# Solution key: hopping energy, filling and interaction regime from three Drude weights

## The problem

A model chain of gate-defined quantum dots in a semiconductor has one orbital per dot, pitch $a$ and nearest-neighbour hopping energy $t>0$. It is described by the Hubbard model at zero temperature. The on-site repulsion $U$ is either zero or infinite, and it is not known which. The filling $n$, in electrons per dot, is also unknown, but its changes between gate settings are known. The conductivity follows

$$\mathrm{Re}\,\sigma(\omega)=D\,\delta(\omega)+\sigma_{\rm reg}(\omega).$$

In one dimension the volume is the length of the chain, so $\sigma$ is current divided by field and $D$ has the unit S m s⁻¹. The following data were made for this exercise and are rounded as readings are.

| Setting | Filling | Drude weight $D$ (S m s⁻¹) |
|---|---|---|
| 1 | $n_2-h$ | 7.08 |
| 2 | $n_2$ | 6.57 |
| 3 | $n_2+h$ | 4.72 |

The step is $h=$ 0.15, taken as free of error. Each $D_i$ has an independent standard error $s=$ 0.05 S m s⁻¹. The pitch is 80 nm with an independent standard error of 1 nm. Between settings, $t$, $a$ and $U$ stay fixed. The filling lies between 0 and 1 if $U$ is infinite, and between 0 and 2 if $U=0$.

**Tasks.** (a) Relate $D$ to the ground-state energy and to the kinetic energy. (b) Find $D(n)$ in both limits. (c) Decide which limit the data support. (d) Infer $n_2$ and $t$ with their standard errors. (e) Give the kinetic energy at setting 2 and predict a fourth reading.

## (a) Drude weight and sum rule

Close the chain into a ring of $N_s$ dots and length $L=N_sa$. The electron charge is $-e$ with $e>0$. A uniform vector potential $A$ along the ring enters through the phase $\varphi=eaA/\hbar$ of each hop:

$$H(\varphi)=-t\sum_{j,s}\left(e^{-i\varphi}c^\dagger_{j+1,s}c_{j,s}+\text{h.c.}\right)+U\sum_j n_{j\uparrow}n_{j\downarrow}.$$

Let $T$ be the hopping term at $\varphi=0$ and let $G=\partial H/\partial\varphi$ at $\varphi=0$. Then

$$H(\varphi)=T\cos\varphi+G\sin\varphi+H_U .$$

Take a ground state with $\langle G\rangle=0$ that $G$ does not couple to other states of the same energy. Second-order perturbation theory gives

$$\frac{d^2E_0}{d\varphi^2}\bigg|_0=\langle -T\rangle-2\sum_{m\neq0}\frac{|G_{m0}|^2}{E_m-E_0}.$$

The current is $J=-L^{-1}\,\partial H/\partial A$, which to first order in $\varphi$ is

$$J=-\frac{ea}{\hbar L}\,(G-\varphi T).$$

For a time dependence $e^{-i\omega t}$ the field is $i\omega A$. Linear response then yields

$$\sigma(\omega)=\frac{i}{\omega+i0}\,\frac{e^2a^2}{\hbar^2L}\left[\langle-T\rangle+\chi(\omega)\right],$$

$$\chi(\omega)=-\sum_{m\neq0}|G_{m0}|^2\left[\frac{1}{E_m-E_0-\hbar\omega-i0}+\frac{1}{E_m-E_0+\hbar\omega+i0}\right].$$

The real part of $i/(\omega+i0)$ is $\pi\delta(\omega)$. The bracket at $\omega=0$ is the curvature found above, so

$$D=\frac{\pi}{L}\,\frac{d^2E_0}{dA^2}\bigg|_{A=0}.$$

This is Kohn's result. The derivative is taken on a ring of fixed length, following the level that is the ground state at $A=0$, and the ring is made long afterwards.

At positive frequency the imaginary part of $\chi$ gives absorption lines at $\hbar\omega=E_m-E_0$. Their integrated weight is

$$\int_{0^+}^{\infty}\sigma_{\rm reg}\,d\omega=\frac{\pi e^2a^2}{\hbar^2L}\sum_{m\neq0}\frac{|G_{m0}|^2}{E_m-E_0}.$$

Adding half of $D$ cancels the sum over states:

$$\frac D2+\int_{0^+}^{\infty}\sigma_{\rm reg}\,d\omega=\frac{\pi e^2a^2}{2\hbar^2L}\langle -T\rangle .$$

The factor one half belongs to $D$ because the integral covers positive frequencies, while the delta function is centred at zero.

## (b) The two limits

**No repulsion.** The Hamiltonian is a sum of $-2t\cos(ka+\varphi)$ over occupied states. Choose an odd number of electrons $N/2$ for each spin, so that the occupied wavenumbers lie symmetrically about zero. Summing the cosines gives

$$E_0(\varphi)=-4t\cos\varphi\,\frac{\sin(\pi N/2N_s)}{\sin(\pi/N_s)} .$$

For a long ring with $n=N/N_s$, the energy per dot at $\varphi=0$ is $-(4t/\pi)\sin(\pi n/2)$.

**Infinite repulsion.** Double occupation is excluded, so hops inside the chain preserve the order of the spins. A hop over the bond that closes the ring shifts this order cyclically. In a combination of shifted orders with eigenvalue $\eta$ under the shift, the electrons move as $N$ spinless fermions with boundary factor $\eta$.

For odd $N$ the value $\eta=1$ is available. For even $N$ with equal numbers of up and down spins, $\eta=-1$ is available from the alternating order. In both cases the $N$ wavenumbers can lie symmetrically about zero, which minimises the energy:

$$E_0(\varphi)=-2t\cos\varphi\,\frac{\sin(\pi N/N_s)}{\sin(\pi/N_s)} .$$

For a long ring the energy per dot at $\varphi=0$ is $-(2t/\pi)\sin(\pi n)$.

**Drude weights.** Each energy is proportional to $\cos(eaA/\hbar)$. Two derivatives with respect to $A$ therefore give

$$D_{U=0}=\frac{4e^2ta}{\hbar^2}\sin\frac{\pi n}{2},\qquad D_{U=\infty}=\frac{2e^2ta}{\hbar^2}\sin(\pi n).$$

At half filling, $n=1$, the first has its maximum and the second vanishes.

**Regular part.** At $U=0$, $G$ is diagonal in the occupation numbers of the wavenumbers, so it causes no transitions. At infinite $U$ the same holds for the spinless fermions. Transitions to doubly occupied states have energies that grow as $U$, while on a given ring the matrix elements of $G$ stay bounded. Their contribution to the sum rule thus tends to zero. In both limits $D/2$ exhausts the sum rule.

## (c) Which limit do the data support?

Both limits have the form

$$D(n)=B\sin(qn),\qquad B=\frac{2\pi e^2ta}{\hbar^2q},$$

with $q=\pi/2$ for $U=0$ and $q=\pi$ for infinite $U$. Let $\delta$ be the change of filling from setting 2. Then

$$D=P\sin(q\delta)+Q\cos(q\delta),\qquad P=B\cos(qn_2),\quad Q=B\sin(qn_2).$$

The unknowns $P$ and $Q$ enter linearly. Write $S$ for the sum of squared deviations at $\delta=-h,0,h$. Completing the squares gives

$$S=\frac{r^2}{2+4\cos^2qh}+2\sin^2(qh)\,(P-\hat P)^2+(1+2\cos^2qh)(Q-\hat Q)^2,$$

where

$$\hat P=\frac{D_3-D_1}{2\sin qh},\qquad \hat Q=\frac{D_2+(D_1+D_3)\cos qh}{1+2\cos^2qh},$$

$$r=D_1-2D_2\cos qh+D_3 .$$

The least-squares values are $\hat P$ and $\hat Q$. The remainder $r$ contains neither $t$ nor $n_2$, and its expected value is zero if the chosen $q$ is right. Independent errors in the three readings give it the standard error

$$s_r=s\sqrt{2+4\cos^2qh}.$$

The decision rule is to reject a limit when $|r|>3s_r$.

| Hypothesis | $r$ (S m s⁻¹) | $s_r$ (S m s⁻¹) | $\lvert r\rvert/s_r$ |
|---|---|---|---|
| $U=0$ | −0.977 | 0.120 | 8.1 |
| infinite $U$ | 0.0922 | 0.114 | 0.81 |

The limit $U=0$ is rejected and infinite $U$ is retained. Since the problem admits these two limits, the chain is assigned infinite $U$.

The step size controls this decision. If infinite $U$ is right, error-free data inserted in the $U=0$ remainder give

$$r_{U=0}=2D_2\left(\cos\pi h-\cos\frac{\pi h}{2}\right)\simeq-\frac{3\pi^2}{4}h^2D_2\quad(h\to0).$$

To leading order, halving a small step reduces the distinguishing signal to one quarter.

## (d) Filling and hopping energy

With $q=\pi$ the fitted coefficients are

- $\hat P=$ −2.60 S m s⁻¹,
- $\hat Q=$ 6.60 S m s⁻¹.

Since $0<n_2<1$, the angle $\theta=\pi n_2$ lies between 0 and $\pi$, where the arccosine is unique. Hence

$$B=\sqrt{\hat P^2+\hat Q^2},\qquad n_2=\frac1\pi\arccos\frac{\hat P}{B},\qquad t=\frac{\hbar^2B}{2e^2a}.$$

The amplitude is $B=$ 7.09 S m s⁻¹. The inferred parameters are

- $n_2=$ 0.6194,
- $t=$ 0.120 meV.

**Propagation of errors.** The expression for $S$ has no cross term between $P$ and $Q$. For independent readings of equal variance, the errors of $\hat P$ and $\hat Q$ are therefore uncorrelated, with

$$s_P^2=\frac{s^2}{2\sin^2\pi h},\qquad s_Q^2=\frac{s^2}{1+2\cos^2\pi h}.$$

Small changes of the coefficients produce

$$dB=\cos\theta\,dP+\sin\theta\,dQ,\qquad d\theta=\frac{-\sin\theta\,dP+\cos\theta\,dQ}{B}.$$

To first order in the errors,

$$s_B^2=s_P^2\cos^2\theta+s_Q^2\sin^2\theta,\qquad s_n^2=\frac{s_P^2\sin^2\theta+s_Q^2\cos^2\theta}{\pi^2B^2}.$$

Because $t$ is proportional to $B/a$ and the two errors are independent,

$$\left(\frac{s_t}{t}\right)^2=\left(\frac{s_B}{B}\right)^2+\left(\frac{s_a}{a}\right)^2 .$$

The relative errors of $B$ and $a$ are 0.57 % and 1.25 %. The pitch thus contributes the larger part of the error in $t$. The standard errors are

- $s_n=$ 0.0033,
- $s_t=$ 0.0016 meV.

A calibration error that multiplies all three readings by a common factor is a different case. It multiplies $\hat P$, $\hat Q$ and $B$ by that factor. It leaves $n_2$ unchanged and multiplies $t$ by the same factor.

**The cost of the wrong limit.** A candidate who assumes $U=0$ and applies the same fit with $q=\pi/2$ obtains a filling of 1.43 and a hopping energy of 0.0679 meV. This would place the chain above half filling, whereas the retained limit places it below.

## (e) Kinetic energy and a fourth reading

At setting 2 the fitted Drude weight is $\hat Q$. Since the regular part vanishes, the sum rule gives the kinetic energy per dot without separate use of $t$ or $n_2$:

$$\frac{\langle-T\rangle}{N_s}=\frac{\hbar^2\hat Q}{\pi e^2a}.$$

Its value is 0.0710 meV. Its relative variance is $(s_Q/\hat Q)^2+(s_a/a)^2$, which gives a standard error of 9.5 × 10⁻⁴ meV.

If the repulsion were removed at fixed $t$, $a$ and $n_2$, the Drude weight would change according to

$$\frac{D_{U=\infty}}{D_{U=0}}=\cos\frac{\pi n_2}{2}.$$

This ratio is 0.563. The sum rule gives the same ratio for the kinetic energies.

For a fourth setting at $n_2+2h$, the fit predicts

$$D_4=\hat P\sin(2qh)+\hat Q\cos(2qh).$$

With infinite $U$ this is 1.78 S m s⁻¹. The uncorrelated errors of $\hat P$ and $\hat Q$ give the prediction a standard error

$$s_4=\sqrt{s_P^2\sin^2(2\pi h)+s_Q^2\cos^2(2\pi h)},$$

which equals 0.066 S m s⁻¹. The rejected fit with $U=0$ predicts 3.27 S m s⁻¹ instead. A fourth reading with its own independent error $s$ is compared with the retained prediction using the standard error $\sqrt{s_4^2+s^2}$.

The Drude weight reaches zero at half filling, which requires a further 0.3806 electrons per dot beyond setting 2. This distance has the same standard error $s_n$ as the filling.

The change of filling $\delta$ from setting 2 is the horizontal coordinate of the plot, which shows the three readings and the Drude weight from both fits, with $\hat P$ and $\hat Q$ held at their least-squares values for each limit. The infinite-$U$ curve follows the readings, while the $U=0$ curve runs below the middle one and above the outer two. Beyond the readings the curves separate: at the fourth setting, $\delta=2h$, they differ by 1.49 S m s⁻¹, and the infinite-$U$ curve then falls towards zero at half filling.

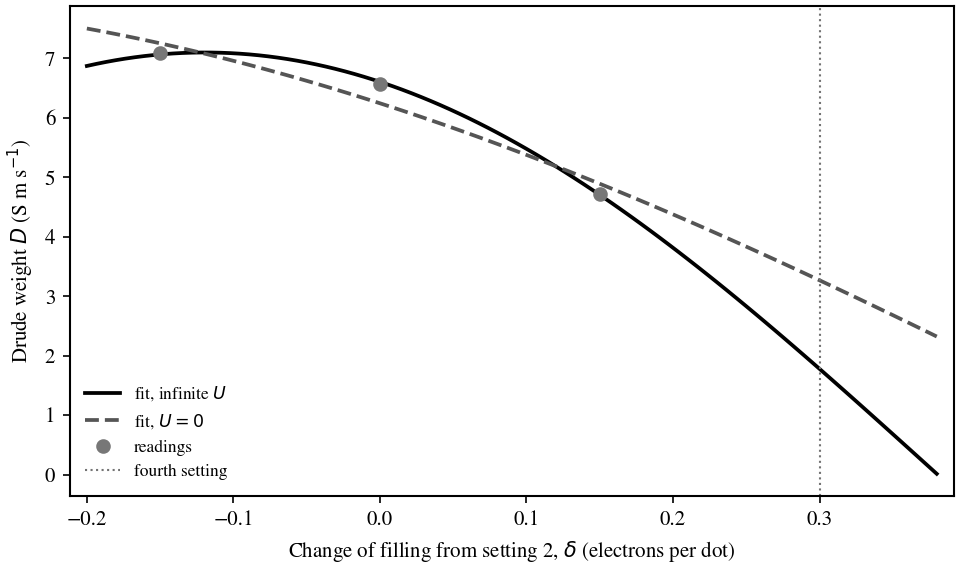

## Answers

| Quantity | Inferred value | Standard error |
|---|---|---|
| Repulsion | infinite-$U$ limit | $U=0$ rejected by the rule in (c) |
| Filling $n_2$ | 0.6194 | 0.0033 |
| Hopping energy $t$ (meV) | 0.120 | 0.0016 |
| Kinetic energy $\langle-T\rangle/N_s$ at setting 2 (meV) | 0.0710 | 9.5 × 10⁻⁴ |